Conductance plateau and capacitance slope of uniform border traps

Border traps are localised states inside a gate dielectric that exchange electrons with the channel by tunnelling. Let their density N per unit volume and unit energy be constant, let them fill a layer of depth d, and let their time constant grow with the distance x from the channel as τ(x) = τ₀ exp(2Kx). The trap branch of the small-signal admittance per unit area is written Y = G + iωC. It is to be shown that, under weak loading and for ωτ₀ ≪ 1 ≪ ωτ(d),

G/ω = (π/4)q²N/K,   dC/d(ln ω) = −q²N/(2K),

so that the ratio of the two magnitudes is π/2.

Premises and conventions

The elementary charge is q > 0, k is Boltzmann's constant and T is the temperature. Capacitances and conductances are per unit area, and ln is the natural logarithm.

(i) Geometry. The channel is a sheet at x = 0. A dielectric of constant, real permittivity ε fills 0 < x < L, and a metal gate lies at x = L. The structure is uniform in the plane, and there is no signal field behind the channel.

(ii) Channel. The carriers are nondegenerate electrons of sheet density n = N_c exp[(E_F − E_c)/kT], where E_c is the band edge and N_c the effective density of states. The contacts hold the Fermi level E_F fixed and uniform at the signal frequency.

(iii) Traps. The traps occupy 0 ≤ x ≤ d, with d ≤ L. Each is independent of the others and holds zero or one electron; any degeneracy factor is absorbed in its level E. The density N is independent of x and of E, and the range of E is taken as unbounded on the scale of kT.

(iv) Kinetics. The traps exchange electrons with the channel, and neither with the gate nor with each other. An empty trap captures at the rate γ(x)n, with a coefficient independent of E and proportional to the tunnelling probability:

γ(x) = γ₀ exp(−2Kx),   K = √(2m*Φ)/ħ.

Here K is the decay constant of the wave function under a rectangular barrier of height Φ for a tunnelling mass m*. The factor 2 arises because the probability is the squared amplitude. Emission obeys detailed balance for the instantaneous positions of the levels.

(v) Small signal. The electrostatic potential changes by the real part of φ(x) exp(iωt), with q|φ| ≪ kT, and terms of first order in φ are kept. The value at the channel is φₛ = φ(0), and the value at the gate is V = φ(L).

(vi) Weak loading. The signal potential is uniform across the trap layer. Step 4 expresses this as a condition on the parameters.

(vii) Frequency window. With τ_d = τ₀ exp(2Kd), the frequency satisfies ωτ₀ ≪ 1 ≪ ωτ_d. This premise is first used in Step 6.

Step 1. Rate equation of one trap

Let f be the probability that a trap of level E at depth x is occupied. Write its emission rate as γn₁. Capture into empty traps and emission from filled ones give

df/dt = γ[n(1 − f) − n₁f].   (1)

In equilibrium n = n₀, and f is the Fermi function

f₀ = 1/{1 + exp[(E − E_F)/kT]}.

Detailed balance requires the bracket in (1) to vanish in that state. The equilibrium value of n₁ is therefore

n₁₀ = n₀(1 − f₀)/f₀ = N_c exp[(E − E_c)/kT].   (2)

Two consequences of (2) are needed below: n₁₀f₀ = n₀(1 − f₀), and n₀ + n₁₀ = n₀/f₀.

Step 2. Linear response of one trap

The signal shifts the band edge by −qφₛ and the trap level by −qφ(x), while E_F stays fixed. By (ii), n depends on E_F − E_c, and by (2) and (iv), n₁ depends on E − E_c. To first order,

δn = n₀qφₛ/kT,   δn₁ = n₁₀q(φₛ − φ)/kT.

Put f = f₀ + δf in (1). A change of γ with the signal would multiply a bracket that vanishes in equilibrium, so it does not enter at first order. What remains is

iω δf = γ[(1 − f₀)δn − f₀δn₁ − (n₀ + n₁₀)δf].

Because n₁₀f₀ = n₀(1 − f₀), the two terms in φₛ cancel, and

iω δf = γn₀[(1 − f₀)qφ/kT − δf/f₀].

Define the time constant at depth x as the capture time of an empty trap:

τ(x) = 1/[γ(x)n₀] = τ₀ exp(2Kx),   τ₀ = 1/(γ₀n₀).   (3)

Solving for δf gives

δf = (qφ/kT) f₀(1 − f₀)/(1 + iωf₀τ).   (4)

Each trap thus responds to the potential at its own position, and it relaxes with the time f₀τ(x).

Step 3. Sum over trap energies

An added electron carries the charge −q. The signal charge per unit volume at depth x is therefore δρ = −q∫N δf dE. The Fermi function obeys

df₀/dE = −f₀(1 − f₀)/kT,

and it runs from 1 to 0 as E increases. Since N is constant, f₀ can serve as the variable of integration. With u = ωτ(x),

δρ = −q²N χ(u) φ(x),   χ(u) = ∫₀¹ df₀/(1 + iuf₀) = ln(1 + iu)/(iu).   (5)

The integrand has modulus at most 1, so |χ| ≤ 1. Using ln(1 + iu) = ½ ln(1 + u²) + i arctan u, write χ = A − iB with

A(u) = (arctan u)/u,   B(u) = ln(1 + u²)/(2u).   (6)

The in-phase part A tends to 1 for u → 0 and to 0 for u → ∞. The loss part B tends to 0 in both limits. Shallow traps with u ≪ 1 therefore follow the signal and store charge, deep traps with u ≫ 1 do not follow it, and the loss comes from the depths in between.

Step 4. Weak loading and the trap branch

The signal charge of the channel is −qδn = −C_qφₛ, where C_q = q²n₀/kT is its quantum capacitance. With no signal field behind the channel, Gauss's law at the sheet gives εφ′(0) = C_qφₛ. Inside the trap layer, Poisson's equation and (5) give

εφ″ = −δρ = q²Nχφ.

Integrating twice from the channel,

φ(x) = φₛ(1 + C_q x/ε) + (q²N/ε) ∫₀ˣ (x − x′) χφ dx′,   (7)

where χ and φ under the integral are taken at x′. Introduce the two pure numbers

Λ₁ = C_q d/ε,   Λ₂ = q²Nd²/(2ε).

Let Δ be the largest value of |φ(x) − φₛ| in the trap layer. Then |φ| ≤ |φₛ| + Δ there, and (7) together with |χ| ≤ 1 gives

Δ ≤ Λ₁|φₛ| + Λ₂(|φₛ| + Δ).

For Λ₂ < 1 this rearranges to

Δ/|φₛ| ≤ Λ,   Λ = (Λ₁ + Λ₂)/(1 − Λ₂).   (8)

Premise (vi) is thus met in the limit Λ → 0, which is what weak loading means from here on. It requires both the channel capacitance C_q and the static trap capacitance q²Nd to be small compared with ε/d, the geometric capacitance of the trap layer.

The signal charge on the gate balances that of the channel and the traps:

Q_g = εφ′(L) = C_qφₛ + q²N ∫₀ᵈ χφ dx.

With φ = φₛ under the integral, the gate current per unit area is iωQ_g = (iωC_q + Y)φₛ, where

Y = G + iωC = iωq²N ∫₀ᵈ χ dx.   (9)

This is the trap branch. It lies in parallel with C_q. Inserting χ = A − iB and separating real and imaginary parts,

C = q²N ∫₀ᵈ A dx,   G/ω = q²N ∫₀ᵈ B dx.   (10)

To connect Y with the gate terminal, continue (7) through the trap-free part of the dielectric to x = L:

V = φₛ + Q_g L/ε − (q²N/ε) ∫₀ᵈ xχφ dx.

The last term has modulus at most Λ₂(1 + Λ)|φₛ| and drops out under weak loading. With C_ox = ε/L, the gate admittance Y_g = iωQ_g/V then obeys

1/Y_g = 1/(iωC_ox) + 1/(iωC_q + Y).   (11)

The trap branch is obtained from Y_g by removing the series element C_ox and then the parallel element C_q. The gate conductance G_g, the real part of Y_g, follows from (11) as

G_g/ω = C_ox² (G/ω)/[(C_ox + C_q + C)² + (G/ω)²].   (12)

Step 5. Sum over depth

By (3), u = ωτ₀ exp(2Kx), so dx = du/(2Ku). A uniform distribution in depth is thus a uniform distribution in ln τ. Define

u₀ = ωτ₀,   u_d = ωτ_d,   C₀ = q²N/(2K).

The integrals (10) become

G/ω = C₀ ∫ [ln(1 + u²)/(2u²)] du,   C = C₀ ∫ [(arctan u)/u²] du,

both taken from u₀ to u_d. Integration by parts in the first gives

∫ [ln(1 + u²)/(2u²)] du = −ln(1 + u²)/(2u) + ∫ du/(1 + u²).

Hence

G/ω = C₀[P(u_d) − P(u₀)],   P(u) = arctan u − ln(1 + u²)/(2u).   (13)

Integration by parts in the second gives

∫ [(arctan u)/u²] du = −(arctan u)/u + ∫ du/[u(1 + u²)].

Since 1/[u(1 + u²)] = 1/u − u/(1 + u²),

C = C₀[R(u_d) − R(u₀)],   R(u) = ln u − ½ ln(1 + u²) − (arctan u)/u.   (14)

Both u₀ and u_d are proportional to ω, so the derivative with respect to ln ω acts on each of them as u d/du. By construction u dR/du = A(u), and therefore

dC/d(ln ω) = −C₀[A(u₀) − A(u_d)].   (15)

Equations (13) to (15) hold at any frequency under premises (i) to (vi).

Step 6. The frequency window

Now apply (vii). The window exists if τ_d/τ₀ = exp(2Kd) ≫ 1. For u₀ → 0, P(u₀) → 0 and A(u₀) → 1. For u_d → ∞, P(u_d) → π/2 and A(u_d) → 0. Equations (13) and (15) reduce to

G/ω = (π/2)C₀ = (π/4)q²N/K,   (16)

dC/d(ln ω) = −C₀ = −q²N/(2K).   (17)

Dividing one by the magnitude of the other removes N and K:

r = (G/ω)/|dC/d(ln ω)| = π/2.   (18)

These are the required results. The quantities τ₀ and d fix the edges of the window and do not appear in (16) or (17). Either equation determines the quotient N/K, so K must be known to obtain N.

The capacitance itself follows from (14). Since R(u) → 0 for u → ∞, and R(u) − ln u → −1 for u → 0,

C = C₀[1 + ln(1/ωτ₀)] = q²N[x_ω + 1/(2K)],   x_ω = ln(1/ωτ₀)/(2K).   (19)

Here x_ω is the depth at which ωτ = 1. Raising ln ω by one moves this depth towards the channel by 1/(2K) and removes the capacitance q²N/(2K), which is the slope (17). The loss profile B depends on x − x_ω alone. It shifts without changing its area as long as it lies inside the trap layer, which is the plateau (16).

Step 7. Departures at the edges of the window

Define the fractional deficits δ_G and δ_C by

G/ω = (π/2)C₀(1 − δ_G),   dC/d(ln ω) = −C₀(1 − δ_C).

From (13) and (15),

δ_G = (2/π)[P(u₀) + π/2 − P(u_d)],   δ_C = 1 − A(u₀) + A(u_d).

Both are positive, because P rises from 0 to π/2 and A lies between 0 and 1. The inequality ln(1 + u²) ≤ u² gives dP/du ≤ 1/2, and so P(u₀) ≤ u₀/2. Also π/2 − arctan u = arctan(1/u) ≤ 1/u. For A, the inequalities u − u³/3 ≤ arctan u ≤ π/2 apply. Together they give

δ_G ≤ (2/π){u₀/2 + [1 + ½ ln(1 + u_d²)]/u_d},   (20)

δ_C ≤ u₀²/3 + π/(2u_d).   (21)

The ratio at a finite distance from the edges is r = (π/2)(1 − δ_G)/(1 − δ_C).

Both halves of (vii) are needed. If the frequency is so low that u_d ≪ 1 as well, the expansions P ≈ u/2 and A ≈ 1 − u²/3 give

G/ω ≈ C₀(u_d − u₀)/2,   dC/d(ln ω) ≈ −C₀(u_d² − u₀²)/3.

The capacitance then saturates at C₀ ln(u_d/u₀) = q²Nd, and r ≈ 3/[2(u_d + u₀)] grows without bound as ω → 0.

Step 8. One relaxation time at each depth

Suppose instead that all traps at depth x relax with the single time τ(x), whatever their energy. The factor f₀ is then absent from the denominator of (4), and χ = 1/(1 + iu). Since |χ| ≤ 1 still holds, Step 4 is unchanged. Now A = 1/(1 + u²) and B = u/(1 + u²), and the substitution of Step 5 gives

G/ω = C₀(arctan u_d − arctan u₀),

dC/d(ln ω) = −C₀[1/(1 + u₀²) − 1/(1 + u_d²)].

In the window these again reduce to (16) and (17). The plateau, the slope and the ratio π/2 therefore hold for both descriptions of the kinetics.

Numerical illustration: MoSe₂ with ZrO₂

Take a model of a single MoSe₂ layer under a ZrO₂ gate dielectric at T = 300 K. The thickness w of the layer is taken as half the lattice constant c = 12.927 Å of bulk 2H-MoSe₂ (compiled value, listed by arXiv:1605.07067), so w = 0.646 nm. All other parameters are assumed, and the results are those of the model.

Channel (assumed): n₀ = 10¹⁰ cm⁻² and N_c = 10¹³ cm⁻².

Dielectric (assumed): relative permittivity 20, thickness L = 10 nm, barrier Φ = 2 eV, and tunnelling mass 0.3 times the free-electron mass.

Traps (assumed): N = 10¹⁹ cm⁻³ eV⁻¹, depth d = 2 nm, and volume capture coefficient γ_v = 10⁻⁸ cm³/s at x = 0. The volume density of electrons is n₀/w, so γ₀ = γ_v/w.

(a) Statistics and loading. The Fermi level lies kT ln(N_c/n₀) = 0.179 eV below the band edge, which is 6.91 kT, in keeping with (ii). The capacitances are

C_q = 62.0 nF/cm²,   q²Nd = 320 nF/cm²,   ε/d = 8850 nF/cm².

They give Λ₁ = 0.00700 and Λ₂ = 0.0181. By (8), the signal potential is uniform across the trap layer to within 2.6 %. The values below are those of the weak-loading limit.

(b) Window. Premise (iv) gives K = 3.97 nm⁻¹, so 2Kd = 15.9. From (3),

τ₀ = w/(γ_v n₀) = 0.646 ns,   τ_d = 5.06 ms.

In terms of the frequency ν = ω/(2π), the window is

31.4 Hz ≪ ν ≪ 246 MHz.

(c) Plateau and slope. Equations (16) and (17) give

G/ω = 31.7 nF/cm²,   dC/d(ln ω) = −20.2 nF/cm².

The capacitance falls by C₀ ln 10 = 46.5 nF/cm² per decade of frequency, while x_ω moves towards the channel by 0.290 nm per decade.

(d) Frequency dependence. Equations (13) to (15) give the following values, with C, G/ω and the slope dC/d(ln ω) in nF/cm².

ν          C        G/ω       slope      r
10 Hz      320.1    3.16     −0.64     4.919
1 kHz      269.8    28.88    −19.21    1.503
10 kHz     224.2    31.28    −20.09    1.557
100 kHz    177.8    31.65    −20.18    1.569
1 MHz      131.3    31.66    −20.19    1.568
10 MHz     84.9     31.30    −20.18    1.551
100 MHz    38.9     27.72    −19.18    1.445

In the first row ωτ_d = 0.318 is below 1, so (vii) is not met, and G/ω is 10 % of the plateau. In the last row ωτ₀ = 0.406, and G/ω has fallen to 87 % of the plateau.

The frequency ν is swept across the whole window in the figure, which shows G/ω from (13) and the magnitude of the slope from (15) for fixed τ₀ = 0.646 ns and τ_d = 5.06 ms. Well inside the window the curves level off at (π/2)C₀ = 31.7 nF/cm² and C₀ = 20.2 nF/cm², so that their ratio is π/2. Both drop near the marked edges ωτ_d = 1 and ωτ₀ = 1, and tend to zero beyond them.

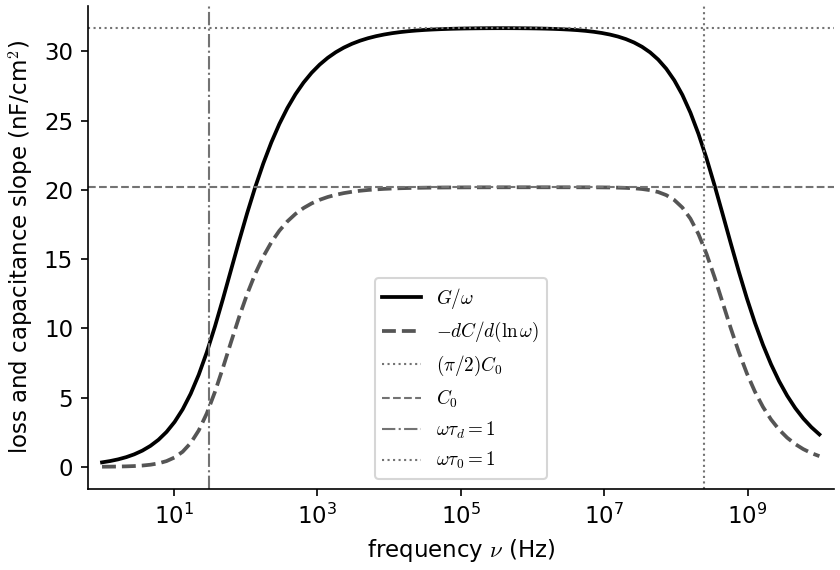

(e) A point inside the window. At ν = 100 kHz, u₀ = 4.06 × 10⁻⁴ and u_d = 3180. The depth x_ω = 0.984 nm lies inside the trap layer. The bounds (20) and (21) are 0.19 % for δ_G and 0.049 % for δ_C. With C_ox = 1770 nF/cm², equation (12) gives G_g/ω = 24.5 nF/cm² at the gate, which is smaller than the value for the trap branch. For the trap branch itself,

G/ω = 31.65 nF/cm²,   dC/d(ln ω) = −20.18 nF/cm²,

and the ratio of their magnitudes is r = 1.569, against π/2 = 1.571.